# Klein's inequality, two spins, and the mean-field Curie temperature of EuO

Conventions: the Hilbert space has finite dimension, $T>0$, $\beta=1/kT$ and $F=-kT\ln\mathrm{Tr}\,e^{-\beta H}$. Spin operators are divided by $\hbar$.

**1. "By convexity, $\mathrm{Tr}[f(A)-f(B)-(A-B)f'(B)]\ge 0$."** The Hermitian matrices $A$ and $B$ need not commute. Let $A|a_i\rangle=a_i|a_i\rangle$, $B|b_j\rangle=b_j|b_j\rangle$ and $w_{ij}=|\langle a_i|b_j\rangle|^2$. Both bases are complete, so the rows and columns of $w$ sum to 1. Inserting the bases turns the trace into

$$\sum_{ij}w_{ij}\,\bigl[f(a_i)-f(b_j)-(a_i-b_j)f'(b_j)\bigr].$$

Each bracket is the height of a convex function above its tangent, hence non-negative. For two levels, $w$ has the entries $\cos^2\theta$ and $\sin^2\theta$, where $\theta$ is the angle between the (real) eigenbases.

If $f$ is strictly convex, equality forces $w_{ij}=0$ whenever $a_i\ne b_j$. Then $\langle a_i|(A-B)|b_j\rangle=(a_i-b_j)\langle a_i|b_j\rangle=0$ for all $i,j$, so $A=B$.

**2. "Put $f=x\ln x$."** With $f(0)=0$, the bracket is $a\ln(a/b)-a+b$ for $b>0$; at $a=0$ it equals $b$. So $A=\rho$ may have zero eigenvalues, while $B=\sigma$ is taken positive definite. The inequality reads

$$\mathrm{Tr}\,\rho(\ln\rho-\ln\sigma)\ \ge\ \mathrm{Tr}\,\rho-\mathrm{Tr}\,\sigma .$$

For unit traces the right side vanishes, and the relative entropy $D(\rho\Vert\sigma)=\mathrm{Tr}\,\rho(\ln\rho-\ln\sigma)$ is non-negative.

**3. "Hence the variational principle."** Take $\sigma=e^{-\beta H}/Z$. Then $\ln\sigma=-\beta H-\ln Z$, and multiplication of $D$ by $kT$ gives

$$\mathrm{Tr}\,\rho H+kT\,\mathrm{Tr}\,\rho\ln\rho-F=kT\,D(\rho\Vert\sigma)\ \ge 0 .$$

The error of the bound is thus a relative entropy. For $\rho_0=e^{-\beta H_0}/Z_0$ one has $kT\,\mathrm{Tr}\,\rho_0\ln\rho_0=F_0-\langle H_0\rangle_0$, so

$$F\le F_0+\langle H-H_0\rangle_0 .$$

**4. "Choose a mean field."** The smallest ferromagnet with an exchange bond has two spins $S$:

$$H=-K\,\mathbf S_1\!\cdot\!\mathbf S_2,\quad K>0,\qquad H_0=-h(S_1^z+S_2^z).$$

With $x=\beta h\ge0$, one spin in the trial field has

$$Z_1=\frac{\sinh[(S+\tfrac12)x]}{\sinh(x/2)},\qquad m=\frac{d\ln Z_1}{dx}=(S+\tfrac12)\coth[(S+\tfrac12)x]-\tfrac12\coth\frac x2 .$$

The trial state is a product whose transverse averages vanish, so $\langle\mathbf S_1\!\cdot\!\mathbf S_2\rangle_0=m^2$. The bound is

$$\Phi(x)=kT\,(2xm-2\ln Z_1)-Km^2,\qquad \frac{d\Phi}{dx}=2\,\frac{dm}{dx}\,(kT\,x-Km).$$

**5. "A nonzero solution appears below $T_0$."** This needs the shape of $m(x)/x$, beyond its slope at the origin. The expansion $\coth y=1/y+\sum_{n\ge1}2y/(y^2+n^2\pi^2)$ gives

$$\frac mx=2\sum_{n\ge1}\left[\frac1{x^2+p_n^2}-\frac1{x^2+q_n^2}\right],\qquad p_n=\frac{n\pi}{S+\frac12}<q_n=2n\pi .$$

Every term decreases as $x^2$ grows. So $m/x$ falls strictly from $S(S+1)/3$ at $x=0$ to 0 at infinity. Since $dm/dx$ is the variance of $S^z$ and is positive, the sign of $d\Phi/dx$ is that of $kT-Km/x$. With

$$kT_0=\frac{K\,S(S+1)}{3},$$

the minimum lies at $x=0$ for $T\ge T_0$, and at the single positive root of $kT\,x=Km$ for $T<T_0$.

**6. "The same holds for the crystal."** Take $N$ sites with $z$ neighbours each and $H=-J\sum_{\langle ij\rangle}\mathbf S_i\!\cdot\!\mathbf S_j$, every pair counted once. There are $Nz/2$ bonds, and a uniform trial field gives, per site,

$$\frac{\Phi_N}{N}=-kT\ln Z_1+kT\,xm-\tfrac12 zJ\,m^2=\tfrac12\,\Phi\Big|_{K=zJ}.$$

The two-spin model therefore has the mean-field Curie temperature of the lattice when $K=zJ$.

The model of EuO has the assumed spin $S=$ 3.5 and, also by assumption, exchange between nearest Eu sites alone. In rock salt each cation has $z=12$ nearest cations. Setting $T_0$ equal to the compiled Curie temperature, 69.3 K (arXiv:1003.2039), gives $K=$ 1.14 meV and $J=$ 0.0948 meV. These are parameters of the mean-field model.

**7. "The bound can be checked."** For two spins, $2\,\mathbf S_1\!\cdot\!\mathbf S_2=L(L+1)-2S(S+1)$, where the total spin is $L=0,1,\dots,2S$. Hence

$$F=-kT\ln\sum_{L=0}^{2S}(2L+1)\exp\left\{\frac{K}{kT}\left[\frac{L(L+1)}2-S(S+1)\right]\right\}.$$

The table compares this closed form with the minimum of $\Phi$, for the two-spin model with the $K$ found above.

| $T$ (K) | $x$ | $m$ | $F$ (meV) | $\min\Phi$ (meV) | $\min\Phi-F$ (meV) | $D(\rho_0\Vert\sigma)$ |
|---|---|---|---|---|---|---|
| 35 | 1.14 | 3.03 | −22.3 | −16.0 | 6.30 | 2.09 |
| 60 | 0.390 | 1.77 | −29.1 | −21.8 | 7.31 | 1.41 |
| 100 | 0 | 0 | −41.2 | −35.8 | 5.36 | 0.622 |

In each row the bound lies above $F$, and the difference divided by $kT$ is the relative entropy of comment 3.

**8. "$H$ and $H_0$ commute, so is the bound an equality?"** They do commute, because $\mathbf S_1\!\cdot\!\mathbf S_2$ is invariant under rotations. In the common basis $|L,M\rangle$ the trial weights are $e^{xM}/Z_1^2$, while the weights of $\sigma$ depend on $L$. Among the states with $M=0$, the former are equal and the latter differ. So $\rho_0\ne\sigma$, and by the equality condition of comment 1 the bound is strict at every $T>0$.

The limit $T\to0$ shows what the trial state misses. There $x\to\infty$, and $\rho_0$ tends to the projector on $L=M=2S$, while $\sigma$ spreads evenly over the $4S+1$ states with $L=2S$. The weight of $\rho_0$ outside this multiplet is of order $e^{-x}$, and it multiplies energies of order $K/kT=x/m$, so its contribution vanishes. Therefore

$$D(\rho_0\Vert\sigma)\to\ln(4S+1),$$

which is 2.71 for the assumed spin $S=7/2$. The error in free energy, $kT\,D$, tends to zero.

**9. "So $T_0$ bounds the true transition temperature."** The inequality orders free energies at a given $T$; this order alone does not locate a transition. The two-spin model proves the point:

- Its $F$ is the logarithm of a finite sum of positive exponentials, multiplied by $-kT$, and is analytic for all $T>0$.
- A rotation by $\pi$ about the $x$ axis leaves $H$ unchanged and reverses $S_1^z$, so $\mathrm{Tr}\,\sigma S_1^z=0$ at every $T>0$.
- The minimum of $\Phi$ equals $-2kT\ln(2S+1)$ for $T\ge T_0$ and lies below that expression for $T<T_0$, so it is not analytic at $T_0$.

The transition at $T_0$ thus belongs to the minimised bound, and the two-spin free energy beneath it has none.

The free energy of the two-spin model is plotted against temperature for $S=7/2$ and $K=$ 1.14 meV, as the closed form $F$ and as its bound $\min\Phi$, together with the value $-2kT\ln(2S+1)$ of $\Phi$ at $x=0$. The minimum of $\Phi$ follows this straight line above $T_0=$ 69.3 K and drops below it at lower temperatures. The curve of $F$ lies beneath both over the whole range shown and passes $T_0$ smoothly.

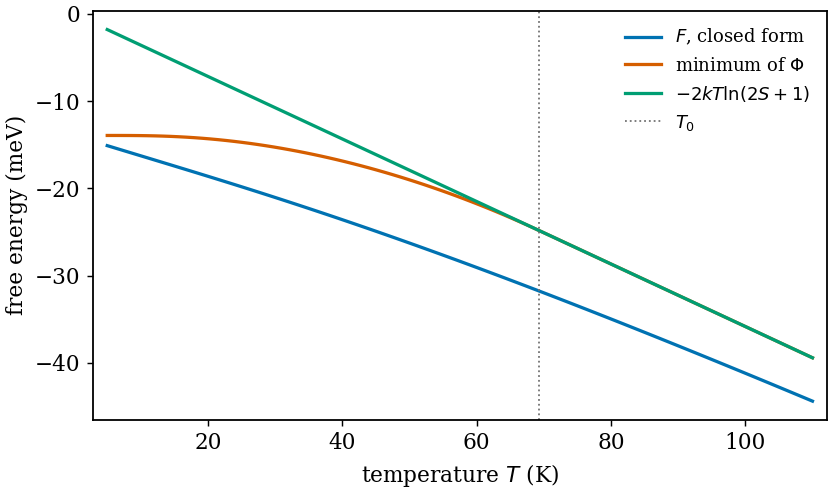

